\section{Molecular ions: energy partition and space-charge advantage}

A molecular ion shares its kinetic energy among its atoms in proportion to their masses. To place a dopant atom at a chosen depth, the molecule must therefore be accelerated through a higher voltage than the bare dopant ion, and a higher voltage raises the current that space charge permits. For a singly charged molecule of mass $M$ that carries $n$ dopant atoms of mass $m$, the space-charge-limited dopant flux at equal depth exceeds that of the singly charged atomic ion by the factor
\begin{equation}
G=\frac{nM}{m}. \label{eq:claim}
\end{equation}
This page derives the factor and applies it to $\mathrm{BF_2^+}$.

\subsection{Premises and conventions}

Speeds are non-relativistic, units are SI, and $e$ is the positive elementary charge. Voltages are magnitudes of potential drops. ``Flux'' means dopant atoms per unit area and time. The premises are:
\begin{enumerate}
\item The ion starts at rest and gains all its energy in one planar gap of width $d$. There is no later acceleration or deceleration.
\item The gap carries a single ion species in steady, collisionless flow. The emitting plane can supply as many ions as the gap can carry.
\item The molecule stays whole until it reaches the target. There it separates, and each fragment keeps the velocity of the molecule.
\item Each fragment is slowed as if it had arrived alone. For a given target and direction of incidence, its depth distribution then depends on its species and its energy.
\item The molecular and the atomic beam use the same gap width and arrive from the same direction, and every ion that leaves the gap reaches the target.
\end{enumerate}

\subsection{Step 1: energy partition}

Let the molecule consist of atoms with masses $M_i$, so that $M=\sum_i M_i$. A charge $q$ that falls through the voltage $V$ gains the energy
\begin{equation}
E=qV=\tfrac12 Mv^2 . \label{eq:E}
\end{equation}
By premise 3 every atom moves with this same speed $v$ after separation. Its energy is
\begin{equation}
E_i=\tfrac12 M_i v^2=\frac{M_i}{M}\,E , \label{eq:partition}
\end{equation}
where the last form follows on inserting $v^2=2E/M$. Summing over the atoms gives $\sum_i E_i=E$, so the partition accounts for the whole energy.

\subsection{Step 2: what equal depth demands}

A dopant atom from the molecule has the energy $E_d=Em/M$. By premise 4 it has the same depth distribution as a dopant atom that arrives as an atomic ion of energy $E_d$. For singly charged ions, the voltages of the molecular beam ($V_c$) and the atomic beam ($V_a$) are
\begin{equation}
V_a=\frac{E_d}{e},\qquad V_c=\frac{E}{e}=\frac{M}{m}\,V_a . \label{eq:voltages}
\end{equation}
Equal dopant energy also means equal speed, because the dopant mass is the same in both cases. The comparison at equal depth is thus a comparison at equal $v$.

\subsection{Step 3: the space-charge limit of the gap}

Let $x$ run from the emitting plane at $x=0$ to the exit plane at $x=d$. Let $U(x)$ be the potential drop from the emitting plane to $x$, with $U(0)=0$ and $U(d)=V$. Energy conservation gives the local speed $\sqrt{2qU/M}$. In steady flow the current density $J$ is the same at every $x$, so the charge density is
\begin{equation}
\rho=J\sqrt{\frac{M}{2qU}} .
\end{equation}
The potential is a constant minus $U$, so Poisson's equation reads $U''=\rho/\varepsilon_0$, or
\begin{equation}
U''=K\,U^{-1/2},\qquad K=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2q}} . \label{eq:poisson}
\end{equation}
Multiply by $2U'$. The left side becomes the derivative of $U'^2$, and the right side becomes the derivative of $4U^{1/2}K$. With $F_0=U'(0)$, integration from the emitting plane gives
\begin{equation}
U'^2=F_0^2+4U^{1/2}K. \label{eq:first}
\end{equation}

The field $F_0$ at the emitting plane decides how large $J$ can be. A negative $F_0$ would push ions that start at rest back to the plane, so $F_0\ge 0$. Equation \eqref{eq:first} then gives a positive $U'$ inside the gap, and separating the variables yields
\begin{equation}
d=\int_0^V\frac{dU}{\sqrt{F_0^2+4U^{1/2}K}} . \label{eq:width}
\end{equation}
The integral falls when $F_0$ rises and also when $K$ rises. Since $d$ and $V$ are fixed, a larger $F_0$ must be paid for with a smaller $K$. The largest $K$, and with it the largest $J$, belongs to $F_0=0$. In that case
\begin{equation}
d=\frac{1}{2\sqrt K}\int_0^V U^{-1/4}\,dU=\frac{2}{3}\,\frac{V^{3/4}}{\sqrt K},
\qquad\text{so}\qquad K=\frac{4}{9}\,\frac{V^{3/2}}{d^2}.
\end{equation}
Inserting the definition of $K$ gives the Child--Langmuir law,
\begin{equation}
J=\frac{4\varepsilon_0}{9}\sqrt{\frac{2q}{M}}\;\frac{V^{3/2}}{d^2}. \label{eq:CL}
\end{equation}

At a fixed voltage the heavier ion carries less current, as $M^{-1/2}$. Any gain in current must therefore come from the higher voltage.

\subsection{Step 4: the flux ratio}

Apply \eqref{eq:CL} to both beams with $q=e$ and the same $d$, and use \eqref{eq:voltages}:
\begin{equation}
\frac{J_c}{J_a}
=\left(\frac{m}{M}\right)^{1/2}\left(\frac{V_c}{V_a}\right)^{3/2}
=\left(\frac{m}{M}\right)^{1/2}\left(\frac{M}{m}\right)^{3/2}
=\frac{M}{m}. \label{eq:Jratio}
\end{equation}
Each molecular ion brings one charge and $n$ dopant atoms, so its dopant flux is $nJ_c/e$. The atomic beam brings $J_a/e$. Their ratio is
\begin{equation}
G=\frac{nJ_c}{J_a}=\frac{nM}{m},
\end{equation}
which is the claim \eqref{eq:claim}.

A second route shows where the factor comes from. Replace $V$ in \eqref{eq:CL} by $Mv^2/(2q)$ from \eqref{eq:E}:
\begin{equation}
J=\frac{2\varepsilon_0}{9}\,\frac{M v^3}{q\,d^2}. \label{eq:Jv}
\end{equation}
At equal speed and equal charge the permitted current is proportional to the ion mass. A heavier ion needs a stronger field to reach the same speed in the same gap, and a stronger field can hold more space charge.

\subsection{Step 5: when the factor becomes $n^2$}

Write the molecular mass as $M=nm+M_r$, where $M_r\ge 0$ is the mass of all atoms other than the dopant. Then
\begin{equation}
G=n^2+\frac{nM_r}{m}. \label{eq:nsq}
\end{equation}
The factor equals $n^2$ when the molecule consists of dopant atoms alone, and otherwise it is larger. For a molecule with one dopant atom, $n^2=1$ and the whole gain comes from the companion atoms. In that case use $nM/m$, not $n^2$.

The companion mass has a price in beam power. The power density at the target is $JV$, so its ratio between the two beams is $(M/m)^2$. Dividing by $G$ gives the ratio of the energies delivered per dopant atom,
\begin{equation}
\frac{(M/m)^2}{nM/m}=\frac{M}{nm}=1+\frac{M_r}{nm}. \label{eq:heat}
\end{equation}
A molecule made of dopant atoms alone delivers the same energy per dopant atom as the atomic beam. Every companion atom adds to it.

\subsection{Step 6: the same mass factor in a drift space}

After the gap the beam may spread under its own charge. Consider a round, uniform, laminar beam of current $I$ and edge radius $r$, with no neutralizing charge. Let all ions have the axial speed $v$, let the radius change slowly along the axis $z$, and leave out the magnetic self-force. The charge per unit length is $I/v$, and Gauss's law gives the radial field at the edge,
\begin{equation}
\mathcal{E}_r=\frac{I}{2\pi\varepsilon_0 r v}.
\end{equation}
Newton's law for an edge ion is $M\,d^2r/dt^2=q\mathcal{E}_r$. With $dz=v\,dt$ it becomes
\begin{equation}
\frac{d^2r}{dz^2}=\frac{P}{r},\qquad P=\frac{qI}{2\pi\varepsilon_0 M v^3}. \label{eq:drift}
\end{equation}
Two beams with the same initial radius and slope follow the same envelope if $P$ is the same. At equal $v$ and equal $q$ this requires $I\propto M$, so the molecular beam may again carry $M/m$ times the current. Whether the gap or a prescribed envelope sets the limit, the dopant flux ratio is $nM/m$.

\subsection{Step 7: if the fragments recoil}

Premise 3 can be relaxed to see what it controls. Suppose that fragment $i$ leaves the separation with an extra velocity of magnitude $w$ relative to the centre of mass, at an angle $\theta$ to the beam. Let $\kappa=\frac12M_iw^2$ be its energy in the centre-of-mass frame, and let the centre of mass keep the speed $v$. The squared speed in the laboratory is $v^2+w^2+2vw\cos\theta$, hence
\begin{equation}
E_i'=E_i+\kappa+2\sqrt{E_i\kappa}\,\cos\theta . \label{eq:recoil}
\end{equation}
For isotropic recoil the average of $\cos\theta$ is zero and that of $\cos^2\theta$ is $1/3$. The mean energy is then $E_i+\kappa$, and the root-mean-square spread about it is
\begin{equation}
\sigma_E=2\sqrt{\frac{E_i\kappa}{3}} . \label{eq:sigma}
\end{equation}
The spread grows as the square root of $\kappa$, while the mean shifts in proportion to $\kappa$. The equal-depth comparison takes $\kappa=0$.

\subsection{Numerical illustration: $\mathrm{BF_2^+}$ at 5 keV}

Take the atomic masses as 11 amu for boron and 19 amu for fluorine, so $M=49$ amu. Here $m$ is the boron mass and $n=1$. Equation \eqref{eq:partition} gives
\begin{equation}
E_{\mathrm B}=\frac{11}{49}\times 5\ \text{keV}=1.12\ \text{keV},
\qquad
E_{\mathrm F}=1.94\ \text{keV for each fluorine atom}.
\end{equation}
All three atoms arrive at 140 km/s. An atomic $\mathrm{B^+}$ beam of the same depth distribution needs a voltage of 1.12 kV, against 5.00 kV for the molecule.

For absolute currents, let the model gap have an assumed width of 10 mm. Equation \eqref{eq:CL} then gives:

\begin{center}
\begin{tabular}{lcc}
 & $\mathrm{BF_2^+}$ & $\mathrm{B^+}$ \\
\hline
Voltage (kV) & 5.00 & 1.12 \\
Boron energy (keV) & 1.12 & 1.12 \\
Current density (mA/cm$^2$) & 2.76 & 0.620 \\
Power density (W/cm$^2$) & 13.8 & 0.696 \\
Time for the dose (ms) & 58.0 & 258 \\
\end{tabular}
\end{center}

The last row is $t=De/(nJ)$ for a boron dose of $D=10$ atoms per nm$^2$ on an area equal to the beam cross-section. The boron flux ratio is
\begin{equation}
G=\frac{M}{m}=4.45,
\end{equation}
and it does not depend on the assumed gap width. The energy delivered per boron atom rises by the same factor, as \eqref{eq:heat} requires for $n=1$, and two fluorine atoms enter the target with each boron atom.

The plot below shows the space-charge-limited current density of both ions against the gap voltage, for a gap width of 10 mm; the two marked points are the voltages at which boron arrives with the same energy, 1.12 keV. At any common voltage the $\mathrm{BF_2^+}$ curve lies below the $\mathrm{B^+}$ curve, but the higher voltage of the molecular beam puts its point well above that of the atomic beam.

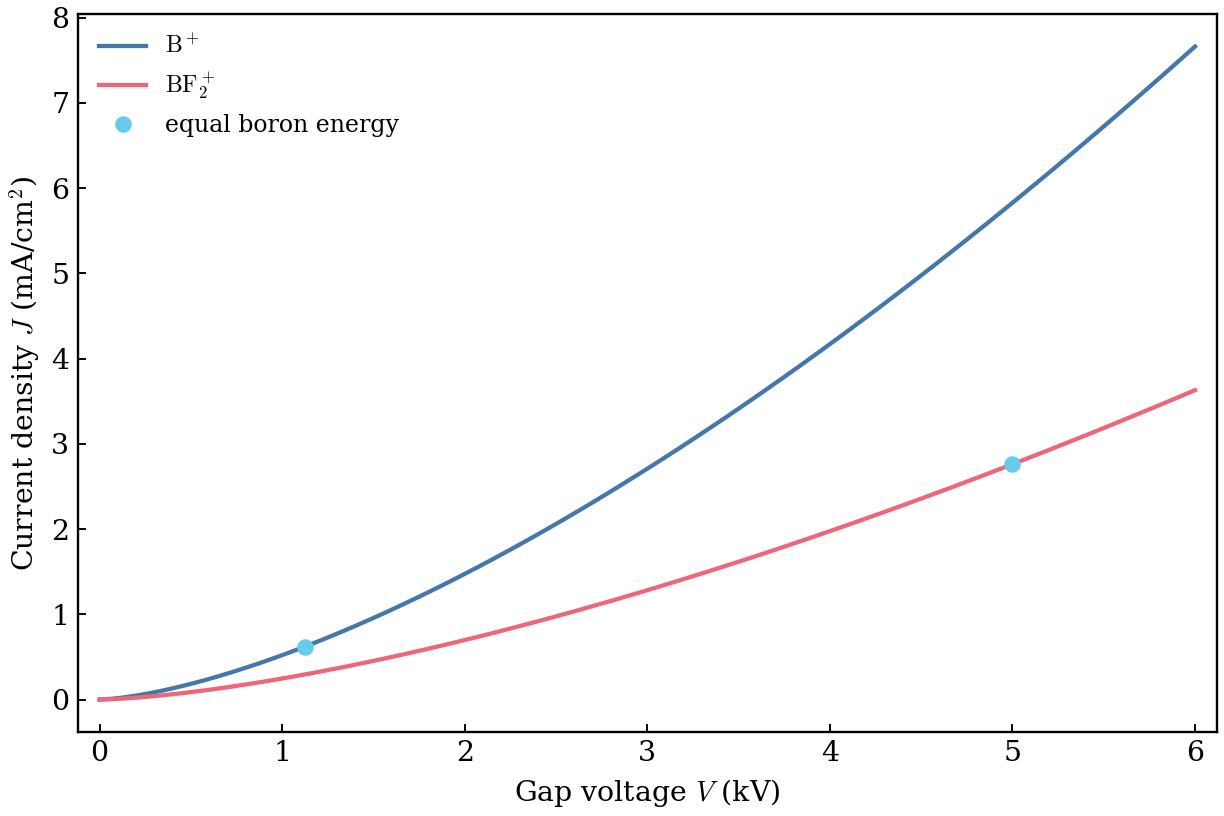

To see the effect of recoil, assume that boron leaves the separation isotropically with $\kappa=1$ eV. By \eqref{eq:sigma} its energy spread is 38.7 eV, or 3.45\,\% of $E_{\mathrm B}$, while its mean energy shifts by 1 eV. Without recoil, the $\mathrm{BF_2^+}$ beam places boron at the depth of a 1.12 keV $\mathrm{B^+}$ beam and delivers 4.45 times its space-charge-limited boron flux.